Ceiling on the measured trap loss in an insulated-gate heterostructure

1. The model

A gate insulator of capacitance C_d = ε_d ε₀/t_d lies on a barrier of capacitance C_b = ε_b ε₀/t_b, beneath which is a two-dimensional electron gas. Here t denotes thickness and ε_d, ε_b are relative permittivities. Capacitances, conductances and charges are per unit area. The premises are:

• Both layers are lossless dielectrics, and the electron gas is a grounded ideal electrode without series resistance.
• Traps at the insulator/barrier interface exchange electrons with the gas and not with the gate.
• Their density D_it per area and energy is uniform across the thermal window around the Fermi level. Their equilibrium capacitance is then C_it = q²D_it, with q the elementary charge.
• The signal is small, and at fixed interface potential the trapped charge relaxes with a single time constant τ. We hold τ fixed when other parameters vary.

Signals vary as exp(jωt). Write the measured admittance as G_m + jωC_m = jωC*. Then C* = C_m − jL, where L = G_m/ω is the loss.

2. Dimensional analysis

Predict: can the height of the loss peak depend on τ?

The five quantities C_d, C_b, C_it, τ and ω contain two independent dimensions, capacitance per area and time. They form three dimensionless groups. With S = C_d + C_b, choose

k = C_d/S, r = C_it/S, w = ωτ.

L/S is a function of these three. Maximising over frequency removes w, so the peak height is S times a function of k and r, independent of τ. The peak frequency scales as 1/τ.

3. The measured response

Let V be the gate signal, ψ the interface potential and −Q the added trap charge. Gauss's law and the relaxation premise give

C_d(V − ψ) = C_b ψ + Q,
τ dQ/dt + Q = C_it ψ.

Predict: at fixed gate voltage, does Q settle faster or more slowly than at fixed ψ?

The first equation gives ψ = (C_d V − Q)/S. Captured electrons lower ψ and thereby reduce the charge still to be captured. Substitution yields

τ dQ/dt + (1 + r)Q = r C_d V.

Settling is faster, with the measured time constant

τ_m = τ/(1 + r) = τ(C_d + C_b)/(C_d + C_b + C_it). (1)

The gate charge is C_d(V − ψ) = (C_d C_b/S)V + kQ. Inserting Q = r C_d V/[(1 + r)(1 + jωτ_m)] and dividing by V gives

C* = C_HF + ΔC/(1 + jωτ_m), (2)

where C_HF = C_d C_b/S is the high-frequency capacitance and

ΔC = (C_d²/S) r/(1 + r).

The low-frequency capacitance is C_LF = C_HF + ΔC = C_d(C_b + C_it)/(S + C_it).

4. Frequency regimes

With x = ωτ_m, equation (2) gives L = ΔC x/(1 + x²). Expanding the denominator,

x ≪ 1: L = ΔC x(1 − x² + …),
x ≫ 1: L = (ΔC/x)(1 − 1/x² + …).

Predict: the leading terms cross at x = 1, both with the value ΔC. How high is the curve there?

Since 1/2 − x/(1 + x²) = (x − 1)²/[2(1 + x²)], the maximum lies at x = 1 and has the height

P = (C_LF − C_HF)/2 = P_max r/(1 + r), (3)

P_max = C_d²/[2(C_d + C_b)]. (4)

The half-height points are x = 2 ± √3. On a logarithmic frequency axis the width therefore carries no information about the density.

5. Density regimes

Predict: what stops P from growing in proportion to D_it?

Dense traps pin ψ at low frequency, so C_LF approaches C_d, while C_HF does not change. The peak thus stays below (C_d − C_HF)/2, which equals P_max. Expanding (1) and (3),

r ≪ 1: P = (k²C_it/2)(1 − r + …), τ_m = τ(1 − r + …),
r ≫ 1: P = P_max(1 − 1/r + …), τ_m = (τ/r)(1 − 1/r + …).

The crossover is r = 1, at the density D_× = S/q². There the peak is half its ceiling and τ_m is half of τ. At any density,

P/P_max + τ_m/τ = 1,

so saturation and apparent speeding up advance together.

Reading a peak with the dilute formula P = k²C_it/2 returns the apparent density D_it/(1 + r), which stays below D_×. The full inversion, with p = P/P_max, is

r = p/(1 − p), τ = τ_m/(1 − p).

Because d ln r/d ln p = 1 + r, a small relative error in p is multiplied by 1 + r in the inferred density.

Predict: at one fixed frequency, does adding traps necessarily raise the loss?

In the original groups, L = 2P_max rw/[(1 + r)² + w²]. Its derivative with respect to r has the sign of 1 + w² − r². Beyond r = √(1 + w²), adding traps lowers the loss, because the peak moves away to higher frequency.

6. Thickness regimes

Written in capacitances, the peak is

P = C_d² C_it/[2(C_d + C_b)(C_d + C_b + C_it)]. (5)

Predict: how many crossovers does P pass as the insulator thins?

Each bracket in the denominator supplies one: C_d = C_b and C_d = C_b + C_it. Expanding the brackets on either side gives

Thick insulator, C_d ≪ C_b:
P ≈ C_d² C_it/[2C_b(C_b + C_it)] × [1 − C_d/C_b − C_d/(C_b + C_it)].

Intermediate, C_b ≪ C_d ≪ C_it:
P ≈ (C_d/2)[1 − C_b/C_d − S/C_it].

Thin insulator, C_d ≫ C_b + C_it:
P ≈ (C_it/2)[1 − (2C_b + C_it)/C_d].

The peak scales successively as 1/t_d², as 1/t_d and as a constant. That constant, C_it/2, is the peak loss of the traps when ψ is driven directly.

Predict: does thinning the barrier help in the same way?

It lowers the peak, since C_b appears in the denominator of (5) and not in the numerator. The crossovers are C_b = C_d and C_b = C_d + C_it:

Thick barrier, C_b ≪ C_d:
P ≈ C_d C_it/[2(C_d + C_it)] × [1 − C_b/C_d − C_b/(C_d + C_it)].

Intermediate, C_d ≪ C_b ≪ C_it:
P ≈ C_d²/(2C_b) × [1 − C_d/C_b − S/C_it].

Thin barrier, C_b ≫ C_d + C_it:
P ≈ C_d² C_it/(2C_b²) × [1 − (2C_d + C_it)/C_b].

Differentiating (5) gives the local exponents between these limits:

∂ ln P/∂ ln t_d = −2 + C_d/S + C_d/(S + C_it),
∂ ln P/∂ ln t_b = C_b/S + C_b/(S + C_it).

7. Several time constants

Predict: can a spread of time constants break the ceiling?

Keep the other premises and let Q/ψ be a sum of terms C_i/(1 + jωτ_i) with positive C_i and τ_i. The sum has the form u − jv with u and v positive. Gauss's law gives C* = C_d − C_d²/(S + u − jv), so

L = C_d² v/[(S + u)² + v²] ≤ C_d²/[2(S + u)] < P_max.

The first inequality follows from (S + u)² + v² ≥ 2(S + u)v. The ceiling holds for any such spread.

8. Numbers for an oxide on AlGaN

Model 30 nm of SiO₂ on 25 nm of AlGaN with D_it = 10¹³ cm⁻² eV⁻¹. Assume ε_d = 4, ε_b = 9 and a single τ = 1 ms. The results below belong to this model.

The capacitances are C_d = 118 nF/cm², C_b = 319 nF/cm² and C_it = 1600 nF/cm².

Predict: on which side of the density crossover is this stack?

D_× is 2.73 × 10¹² cm⁻² eV⁻¹, so r = 3.67, on the saturating side. The capacitance falls from C_LF = 111.2 nF/cm² to C_HF = 86.1 nF/cm². The peak is P = 12.5 nF/cm², or 78.6 % of the ceiling P_max = 16.0 nF/cm².

The measured time constant is 0.214 ms. The peak lies at 1/(2πτ_m) = 743 Hz, whereas 1/(2πτ) = 159 Hz. The dilute formula would report 2.14 × 10¹² cm⁻² eV⁻¹, too low by a factor of 4.67.

The insulator crossovers lie at t_d = 11.1 nm and 1.84 nm. The oxide is thicker than both, with local exponent −1.67. The barrier crossovers lie at t_b = 67.5 nm and 4.63 nm. The barrier is between them, with local exponent 0.886.

Predict: how much would ten times more traps raise the peak?

D_it (cm⁻² eV⁻¹) | r | P (nF/cm²) | τ_m/τ
10¹¹ | 0.0367 | 0.564 | 0.965
10¹² | 0.367 | 4.28 | 0.732
10¹³ | 3.67 | 12.5 | 0.214
10¹⁴ | 36.7 | 15.5 | 0.0265

The peak rises by a factor of 1.24, while its frequency rises by a factor of 8.07. No increase in density can multiply the peak height of this stack by more than 1 + 1/r = 1.27.

The loss peak stops short of the ceiling P_max = 16.0 nF/cm² even at the highest density. The curves show L against frequency for the four densities of the table, with t_d = 30 nm, t_b = 25 nm and τ = 1 ms held fixed. Below D_×, added traps mainly raise the peak, which stays near 1/(2πτ) = 159 Hz; above D_×, they mainly move it to higher frequency.

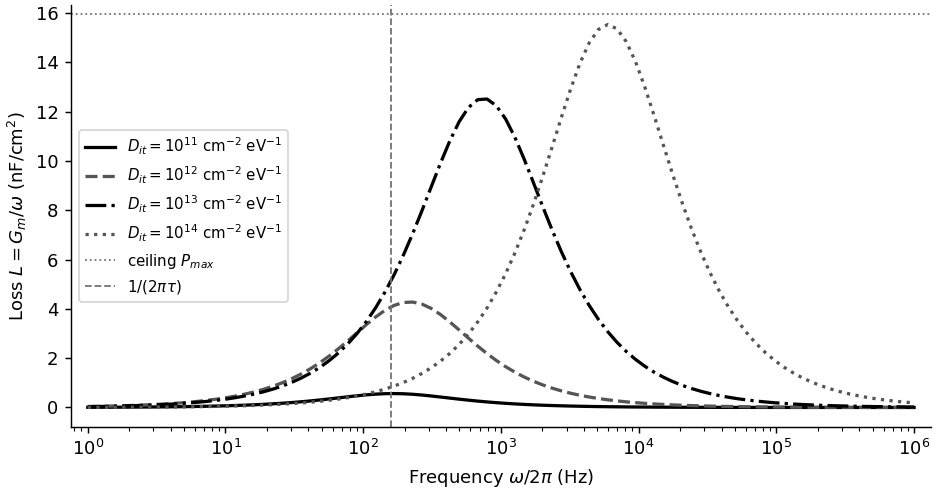

